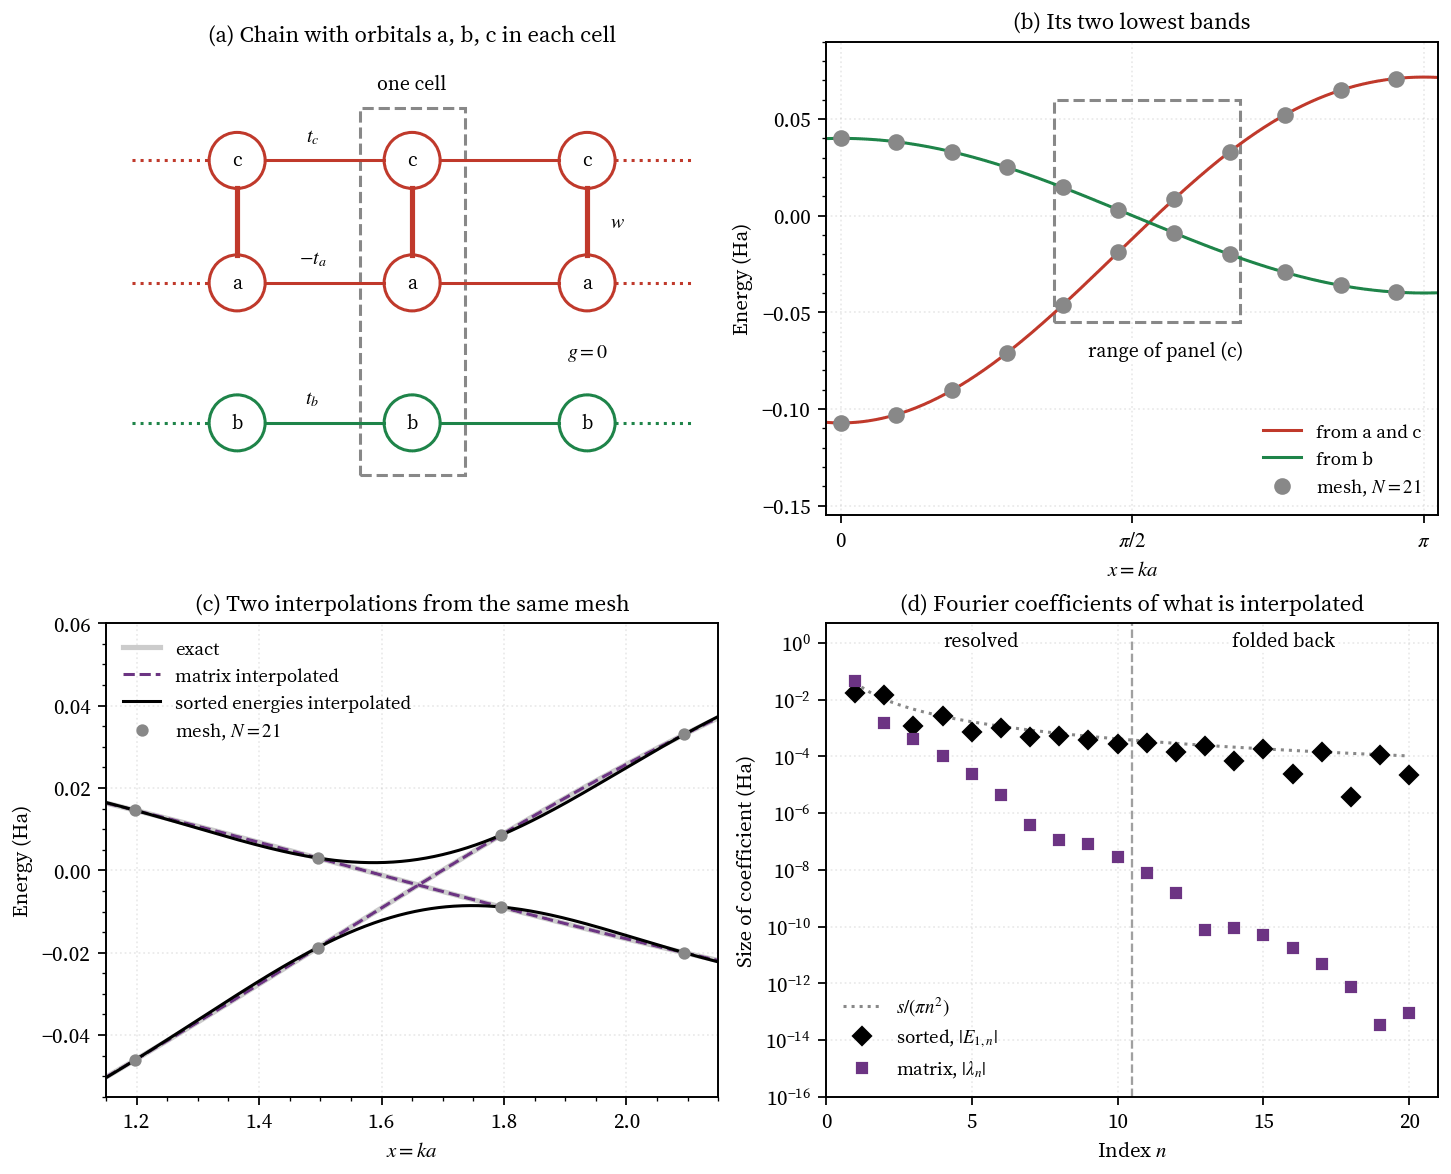

**1. What allows the two bands in (b) to cross?**

Trace the bonds in (a), a tight-binding model with chosen parameters. No path leads from the b row to the other two, so the green band cannot mix with the red one. Nothing pushes the levels apart where they meet.

**2. In (c), both black curves pass through the mesh points. Why do they still open a gap?**

They interpolate "the lower energy" and "the higher energy". The lower one follows the rising branch up to the crossing, then switches to the falling one, which makes a corner. A smooth interpolant through 21 points per period rounds it off. Measure the distance between the black curves directly above and below the purple crossing: about 0.012 Ha, or 0.3 eV, where the true gap is zero.

**3. Why does the same mesh serve the matrix so well?**

The matrix holds the red and green branches as separate smooth functions; sorting comes only after interpolation. In (d), $n$ numbers the Fourier components $e^{inx}$. Those right of the dashed line are too fast for the mesh and are folded back onto slower ones, as errors. Compare the first diamond and the first square beyond that line: they lie more than four decades apart. A corner leaves a tail falling as $1/n^2$, while the smooth branches' coefficients fall roughly exponentially.

**4. Can the diamonds in (d) tell you where the bands cross?**

Yes. The bands are even in $x$, so there are corners at both $x_0$ and $-x_0$. Their contributions interfere, giving to leading order

$$|E_{1,n}|\approx\frac{s}{\pi n^2}\,|\cos nx_0|,$$

where $s$ is the size of the slope change at the corner. The dotted line is this expression without the cosine. Find the diamond that drops farthest below it and read its index $n$. There $nx_0$ must lie close to a half-integer multiple of $\pi$. Panel (c) singles out 9.5, since neighbouring choices would shift $x_0$ by $\pi/n$, far more than the reading error. Now compute $9.5\,\pi/n$ and compare it with the purple crossing: they agree to within 0.01.